# How a series dead layer tilts a ferroelectric loop

A ferroelectric film of thickness $h-t$ lies between two flat electrodes, in series with non-switching dielectric of total thickness $t$, the dead layer. The whole stack has thickness $h$, with $0<t<h$. The problems below find the slope of the steep part of its loop and apply it to a nitride film with an oxidised surface.

**Conventions.** The $z$ axis runs through the stack from electrode 1 to electrode 2. Electrode 1 has potential $V$ and electrode 2 is grounded, so a positive $V$ gives a positive mean field along $z$. The symbols $E_f$, $E_d$ and $D$ denote $z$ components averaged over the film plane, in the ferroelectric, in the dead layer and for the displacement. The measured loop plots $D$, the free charge per area on electrode 1, against $E=V/h$.

**Premises.**

1. The film is wide enough for edge fields to be left out.
2. The dead layer is linear, with relative permittivity $\varepsilon_d$.
3. Neither layer conducts, and no free charge sits at the interface between them.
4. While the ferroelectric switches, its internal field $E_f$ keeps a constant value.

At each bold **Predict**, cover the lines below it and commit to an answer before reading on.

## Problem 1: Divide the voltage

Express $V$ through $E_f$ and $D$. Does it matter whether the dead layer lies at one electrode or is split between both?

**Predict.** Which quantity has the same value in both layers: the field or the displacement?

### Solution

It is the displacement. Without free charge inside the stack, Gauss's law makes the plane-averaged $D$ independent of $z$. At electrode 1 it equals the free charge per area. The linear dead layer therefore carries the field

$$E_d=\frac{D}{\varepsilon_0\varepsilon_d}.$$

The voltage is the integral of the field across the stack. Let a part $a$ of the dead thickness lie at electrode 1 and the rest, $t-a$, at electrode 2. Then

$$V=aE_d+(h-t)E_f+(t-a)E_d .$$

**Predict.** What happens to $a$ when the terms are collected?

It cancels:

$$V=(h-t)E_f+\frac{tD}{\varepsilon_0\varepsilon_d}.$$

The total dead thickness enters, and its division between the electrodes does not. One oxidised surface of thickness $t$ acts like two surfaces of thickness $t/2$ with the same permittivity.

## Problem 2: Find the slope of the switching ramp

The ferroelectric switches upward at $E_f=+E_c$ and downward at $E_f=-E_c$, where $E_c>0$ is its internal coercive field. Find $dD/dE$ during switching.

**Predict.** Without a dead layer, switching at constant field gives a vertical line. Once a dead layer is added, must the applied voltage rise, fall or stay constant while $D$ increases?

### Solution

It must rise. The ferroelectric keeps its voltage $(h-t)E_c$, while the dead layer needs a voltage proportional to $D$. Dividing the result of Problem 1 by $h$ gives, for upward switching,

$$E=\left(1-\frac th\right)E_c+\frac{t}{\varepsilon_0\varepsilon_d h}\,D .$$

The first term is constant. Differentiation with respect to $D$ leaves

$$\frac{dE}{dD}=\frac{t}{\varepsilon_0\varepsilon_d h},$$

and the inverse is the slope of the ramp:

$$\boxed{S=\frac{dD}{dE}=\frac{\varepsilon_0\varepsilon_d h}{t}}$$

**Predict.** Does the downward ramp have the same slope, or the opposite one?

It has the same slope. Replacing $E_c$ by $-E_c$ changes the constant term and leaves the coefficient of $D$ as it was. The two ramps are parallel lines, and at equal $D$ they lie

$$\Delta E=2\left(1-\frac th\right)E_c$$

apart. As $t\to0$ at fixed $h$ and $\varepsilon_d$, $S$ grows without bound and the vertical line returns.

## Problem 3: Show that this is the steep part

Between switching events the polarisation $P$ of the ferroelectric is fixed, and its remaining response is linear:

$$D=\varepsilon_0\varepsilon_f E_f+P .$$

Here $\varepsilon_f$ is the background relative permittivity. Find the slope of the loop at fixed $P$ and compare it with $S$.

**Predict.** At fixed $P$, which layers take up an increase in voltage?

### Solution

Both do. It helps to treat the two parts of the loop together. Let the ferroelectric have the local slope $dD/dE_f=\varepsilon_0\kappa$. Differentiating the voltage equation, divided by $h$, with respect to $D$ gives

$$\frac{dE}{dD}=\frac{1}{\varepsilon_0}\left[\frac{1-t/h}{\kappa}+\frac{t}{h\varepsilon_d}\right].$$

At fixed $P$ the local slope has $\kappa=\varepsilon_f$, so

$$S_0=\frac{\varepsilon_0}{\dfrac{1-t/h}{\varepsilon_f}+\dfrac{t}{h\varepsilon_d}} .$$

**Predict.** Which value of $\kappa$ describes switching at constant internal field?

There $D$ changes while $E_f$ does not, which is the limit $\kappa\to\infty$. The first term in the bracket vanishes and the slope becomes $S$, in agreement with Problem 2. The ratio of the slopes is

$$\frac{S}{S_0}=1+\frac{\varepsilon_d(h-t)}{\varepsilon_f t}.$$

With positive permittivities and $0<t<h$, the second term is positive. Hence $S>S_0$, and the switching ramp is the steep part of the loop.

The background permittivity $\varepsilon_f$ is absent from $S$. It describes charge that responds to a change in $E_f$, and on the ramp $E_f$ does not change.

## Problem 4: Keep track of the axes

The same switching data can be plotted in other ways. Find the ramp slope for

- (a) $P$ against $V/h$,
- (b) $D-\varepsilon_0E$ against $E=V/h$,
- (c) $D$ against $V/(h-t)$.

**Predict.** Which of the three leaves $S$ unchanged?

### Solution

(a) On the ramp $P=D-\varepsilon_0\varepsilon_fE_f$, and the subtracted term is constant. Therefore

$$\frac{dP}{dE}=\frac{dD}{dE}=S .$$

This choice leaves the slope unchanged.

(b) The subtracted term now contains the applied field, which does change along the ramp:

$$\frac{d(D-\varepsilon_0E)}{dE}=S-\varepsilon_0 .$$

(c) Put $E'=V/(h-t)$. Since $E'=E\,h/(h-t)$, the horizontal axis is stretched by $h/(h-t)$, and

$$\frac{dD}{dE'}=\frac{\varepsilon_0\varepsilon_d(h-t)}{t}=S\left(1-\frac th\right).$$

**Predict.** A reader takes a slope from plot (c) and inserts it into the boxed formula. Is the inferred dead layer too thick or too thin?

It is too thick. The slope in (c) is smaller than $S$, and the boxed formula gives a thickness inversely proportional to the slope. The factor $h$ in the box belongs to a field axis defined with the total stack thickness.

## Problem 5: Locate the ends of the ramp

A voltage cycles slowly between $-V_m$ and $+V_m$. The ferroelectric starts with zero mean polarisation. While $|E_f|<E_c$, $P$ is fixed; $P$ rises at $E_f=E_c$ and falls at $E_f=-E_c$. The polarisation amplitude $P_m$ stays below the saturation value $P_s$. Find the ends of the upward ramp and the work lost per cycle, for an amplitude $V_m$ at which the film switches.

**Predict.** At the positive voltage peak the film has just been switching upward. What is $E_f$ there?

### Solution

It is $E_c$. The voltage equation then fixes the peak field in the dead layer,

$$E_{d,m}=\frac{V_m-(h-t)E_c}{t},$$

and with it the peak displacement and polarisation:

$$D_m=\varepsilon_0\varepsilon_dE_{d,m},\qquad P_m=D_m-\varepsilon_0\varepsilon_fE_c .$$

Switching requires $P_m>0$, which is the condition

$$V_m>(h-t)E_c+\frac{t\varepsilon_f}{\varepsilon_d}E_c .$$

At the negative peak all signs are reversed: $E_f=-E_c$, $D=-D_m$ and $P=-P_m$.

**Predict.** When the voltage turns upward from the negative peak, does upward switching begin at once?

No. The internal field must first travel from $-E_c$ to $+E_c$ at fixed $P=-P_m$. The upward ramp therefore begins at

$$D_b=\varepsilon_0\varepsilon_fE_c-P_m$$

and ends at $D_m=\varepsilon_0\varepsilon_fE_c+P_m$. Its height is $2P_m$, and its width on the field axis is

$$E_m-E_b=\frac{2P_m}{S}=\frac{2P_mt}{\varepsilon_0\varepsilon_dh},$$

where $E_m=V_m/h$ and $E_b$ is the applied field at the start of the ramp.

**Predict.** Does the linear dead layer add to the energy lost in a cycle?

The work per cycle and per volume of the whole stack is

$$w=\oint E\,dD=\left(1-\frac th\right)\oint E_f\,dD+\frac{t}{\varepsilon_0\varepsilon_dh}\oint D\,dD .$$

The last integral is zero, because $D\,dD$ is the differential of $D^2/2$ and the loop closes. In the first integral the background part $\varepsilon_0\varepsilon_fE_f\,dE_f$ vanishes for the same reason. What remains is $\oint E_f\,dP$, to which each ramp contributes $2E_cP_m$. The result is

$$w=4\left(1-\frac th\right)E_cP_m .$$

The dead layer adds no loss of its own. The factor $1-t/h$ is the ferroelectric's share of the stack volume.

## Problem 6: Apply the result to an oxidised nitride film

Consider a model of an Al0.7Sc0.3N film with one thin oxidised surface. The total thickness is 20 nm and the voltage amplitude is 9 V. All material parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| oxide thickness $t$ | 2 nm |
| oxide permittivity $\varepsilon_d$ | 10 |
| background permittivity $\varepsilon_f$ | 15 |
| internal coercive field $E_c$ | 0.4 V/nm |
| saturation polarisation $P_s$ | 1 C/m² |
| highest mean field at which the oxide insulates | 1 V/nm |

The film starts with zero mean polarisation, and the interface carries no free charge. Find the ramp slope and the ends of the upward ramp, and check that the oxide insulates throughout the cycle.

**Predict.** Which of the listed parameters are needed for the slope?

### Solution

The slope needs $t$ and $\varepsilon_d$, together with the total thickness $h$:

$$S=\frac{\varepsilon_0\varepsilon_dh}{t}.$$

Its value is 8.85 × 10⁻¹⁰ C/(V m). At fixed polarisation the slope $S_0$ is 1.26 × 10⁻¹⁰ C/(V m), so the ratio $S/S_0$ is 7.

The formulas of Problem 5 give the two ends of the upward ramp:

| Quantity | Start | End |
|---|---|---|
| ferroelectric field $E_f$ (V/nm) | 0.4 | 0.4 |
| oxide field $E_d$ (V/nm) | 0.300 | 0.900 |
| displacement $D$ (C/m²) | 0.0266 | 0.0797 |
| applied field $E$ (V/nm) | 0.390 | 0.450 |

**Predict.** Divide the change in $D$ by the change in $E$ between the two columns. What should come out?

It is the slope $S$ again. The ferroelectric field is the same in both columns, so the whole increase in voltage falls across the oxide.

The plot below shows the calculated loop of this film, with a total thickness of 20 nm, an oxide thickness of 2 nm, a voltage amplitude of 9 V and the other parameters as listed above. Each branch starts with the gentle slope $S_0$ at fixed polarisation and then bends into a steeper switching ramp of slope $S$. The two ramps are parallel and tilted, not vertical.

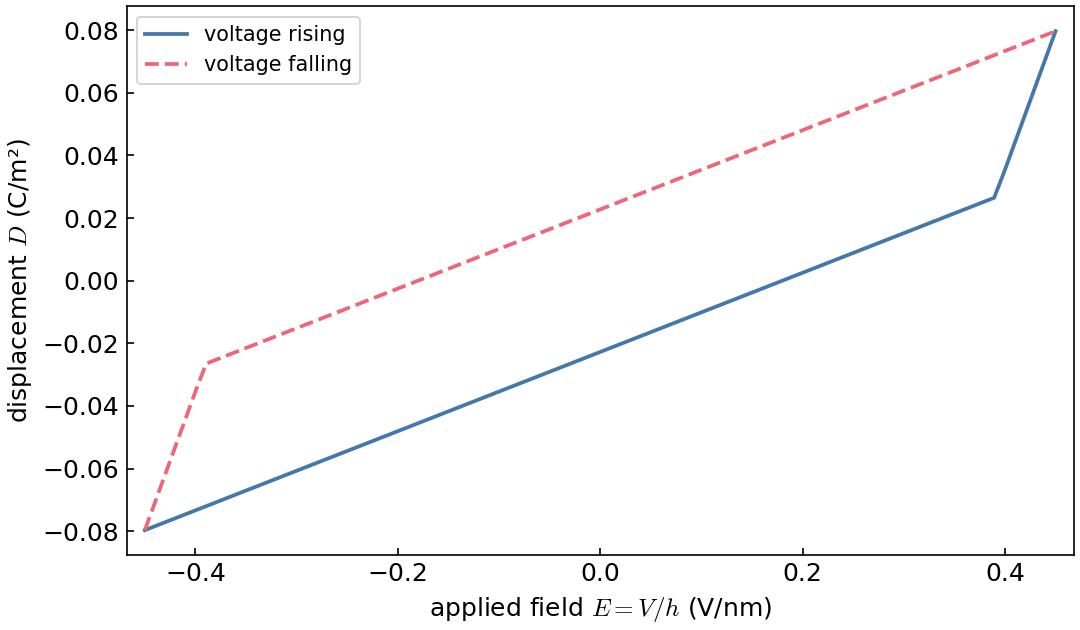

The polarisation amplitude $P_m$ is 0.0266 C/m². It is positive and lies below $P_s$, as Problem 5 requires. The loss per cycle is 38.3 J/cm³ of stack volume.

Since $|D|\le D_m$ throughout the cycle, the magnitude of the oxide field is largest at the voltage peaks. Its value there, 0.900 V/nm, is below the assumed insulating limit. The premise of a non-conducting oxide therefore holds for this loop.

**Predict.** Could the same oxide remain insulating while the polarisation reverses completely, from $-P_s$ to $+P_s$?

At the end of a complete reversal the oxide field would have to be

$$E_d=\frac{P_s+\varepsilon_0\varepsilon_fE_c}{\varepsilon_0\varepsilon_d}.$$

This is 11.9 V/nm, above the assumed limit. In this model the derived slope thus applies to the partial loop calculated here, and a complete reversal would violate the premise of an insulating oxide.

## Problem 7: Read the oxide thickness from a tilt

A second model film has the same total thickness and the same assumed oxide permittivity, but an unknown oxide thickness. Two made-up readings on its upward ramp differ by 0.02 V/nm in $E=V/h$ and by 0.012 C/m² in $D$. The premises of the slope formula hold between the readings. Find the oxide thickness.

**Predict.** The slope of this film is smaller than that of the first. Is its oxide thicker or thinner?

### Solution

It is thicker, because $S$ is inversely proportional to $t$ at fixed $h$ and $\varepsilon_d$. The readings give

$$S_2=\frac{\Delta D}{\Delta E},$$

which is 6.00 × 10⁻¹⁰ C/(V m). Solving the boxed formula for the thickness,

$$t_2=\frac{\varepsilon_0\varepsilon_dh}{S_2},$$

gives 2.95 nm, compared with 2 nm for the first film.

**Predict.** Suppose $\varepsilon_d$ were unknown as well. What could the slope still determine?

It would determine the ratio

$$\frac{t_2}{\varepsilon_d}=\frac{\varepsilon_0h}{S_2},$$

which is 0.295 nm here. Doubling both $t_2$ and $\varepsilon_d$ at fixed $h$ leaves the slope unchanged, so the tilt by itself cannot separate a thick layer of high permittivity from a thin layer of low permittivity. An independent value of $\varepsilon_d$ turns the ratio into a thickness.